## Appendix: Trigger current of a well with distributed resistance

### Model and conventions

A retrograde n-well of sheet resistance $R_\text{sq}$ = 300 Ω per square lies under the p-channel half of an output driver. Its tie is held at the supply potential, as is the driver's p-type source. Current enters the well at the tie, spreads sideways and leaves through the well floor into the substrate. The total current $I$ is counted positive in this direction.

The premises are:

- The well is a thin ohmic sheet of uniform $R_\text{sq}$.
- The current leaves with the same density at every point of the floor.
- Up to the trigger point, the source junction adds no current of its own.

Let $u\ge 0$ be the amount by which the local well potential lies below that of the tie. This is also the forward bias of the source junction at that place. The trigger current is defined as the $I$ at which the largest $u$ in the well reaches a turn-on voltage $V_\text{on}$.

The well is first taken as a stripe. It is tied along its whole edge of width $W$ at $x=0$, and no current crosses its sides or its far edge at $x=L$. The model uses the assumed values $V_\text{on}$ = 0.7 V, $L$ = 10 µm and $W$ = 40 µm.

### Wrong attempt

**The following argument and its result are wrong.**

The stripe contains $L/W$ squares in series, so its end-to-end resistance is

$$R=\frac{R_\text{sq}L}{W}.$$

The current $I$ flows through this resistance, and the far edge therefore drops by

$$u(L)=IR. \qquad\text{(A)}$$

Setting $u(L)=V_\text{on}$ gives

$$I_\text{wrong}=\frac{V_\text{on}W}{R_\text{sq}L},$$

or 9.33 mA for the model stripe.

### The symptom

Divide the same stripe, on paper, into $n$ equal pieces of resistance $R/n$, numbered $k=1,\dots,n$ from the far edge. Piece $k$ carries the current that leaves through its own floor and through the floors of all pieces beyond it, which is $kI/n$ in total. Applying rule (A) to each piece and adding the drops gives

$$\sum_{k=1}^{n}\frac{kI}{n}\,\frac{R}{n}=\frac{n+1}{2n}\,IR.$$

One piece gives $IR$, two pieces give $\tfrac34 IR$, and the limit $n\to\infty$ gives $\tfrac12 IR$. Lines drawn on paper cannot change the voltage in the well, so rule (A) contradicts itself.

### The faulty line

The fault is in line (A). The value $R$ is correct for a current that enters at one end and leaves at the other, so that every cross-section carries all of $I$. Here the current leaves along the way. The section at the tie carries $I$, and the section at the closed far edge carries none.

### Mended derivation

**Stripe.** The section at $x$ carries the current that leaves through the floor between $x$ and $L$:

$$I(x)=I\left(1-\frac{x}{L}\right).$$

A slice of length $dx$ has resistance $R_\text{sq}\,dx/W$, so

$$\frac{du}{dx}=\frac{R_\text{sq}I}{W}\left(1-\frac{x}{L}\right),\qquad u(0)=0.$$

Integration gives

$$u(x)=\frac{R_\text{sq}I}{W}\left(x-\frac{x^2}{2L}\right),\qquad u(L)=\frac{R_\text{sq}IL}{2W}.$$

The slope is positive for $x<L$, so the largest drop is at the far edge. The trigger current is

$$\boxed{I_\text{stripe}=\frac{2V_\text{on}W}{R_\text{sq}L}}$$

**Disc.** Let the well instead be a disc of radius $a$, tied around its whole rim. The circle of radius $r$ is crossed inward by the current that leaves through the floor inside it, $Ir^2/a^2$. A ring of width $dr$ has resistance $R_\text{sq}\,dr/(2\pi r)$. Hence

$$-\frac{du}{dr}=\frac{R_\text{sq}I\,r}{2\pi a^2},\qquad u(a)=0,$$

and the largest drop, at the centre, is

$$u(0)=\int_0^a\frac{R_\text{sq}I\,r}{2\pi a^2}\,dr=\frac{R_\text{sq}I}{4\pi}.$$

The trigger current is

$$\boxed{I_\text{disc}=\frac{4\pi V_\text{on}}{R_\text{sq}}}$$

The radius has cancelled. With the same $R_\text{sq}$ and $V_\text{on}$, this is 29.3 mA.

The slip cannot be mended by a factor of two in the disc. If all of $I$ flowed from the rim to a central contact of radius $b$, the resistance would be $(R_\text{sq}/2\pi)\ln(a/b)$, which grows without bound as $b\to0$.

### Size of the error

| Model stripe | Trigger current (mA) |
|---|---|
| Wrong, from line (A) | 9.33 |
| Mended | 18.7 |

The slip understates the trigger current by 9.33 mA, half of the mended value. At the current that the wrong attempt calls the trigger, the far edge has dropped by 0.350 V, half of $V_\text{on}$.

The mended drop $u(x)$ is compared with the drop that would arise if every section carried all of $I$, both at $I$ = 9.33 mA in the model stripe with $R_\text{sq}$ = 300 Ω per square, $L$ = 10 µm and $W$ = 40 µm. The two curves leave the tie with the same slope, but the mended one flattens towards the far edge and ends at half the height of the straight line, which reaches $V_\text{on}$ there.

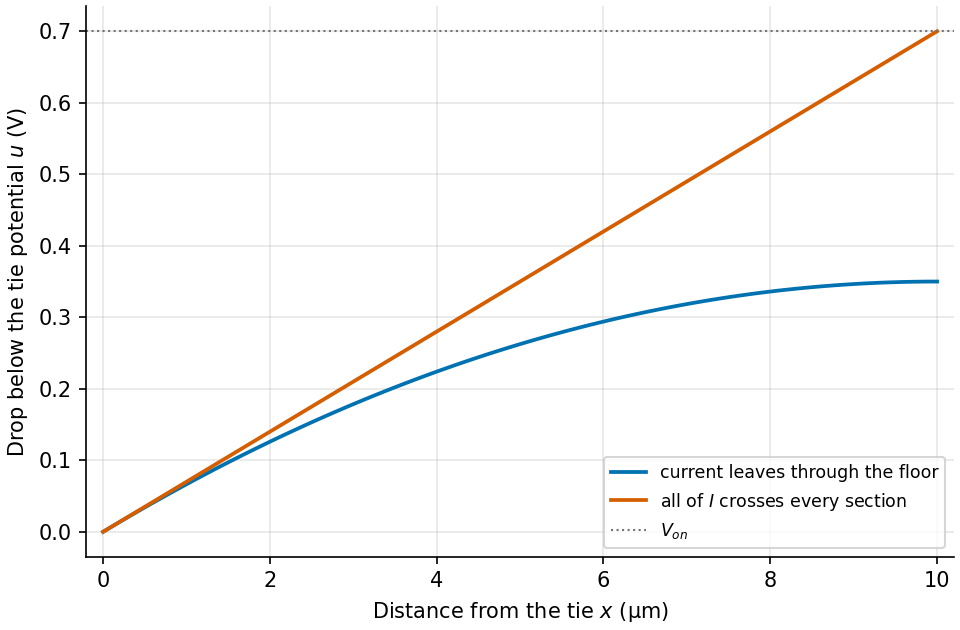

The same factor enters a layout rule. For a prescribed current $I$ and width $W$, the far edge reaches $V_\text{on}$ at $L=2V_\text{on}W/(R_\text{sq}I)$, whereas line (A) would allow half that length.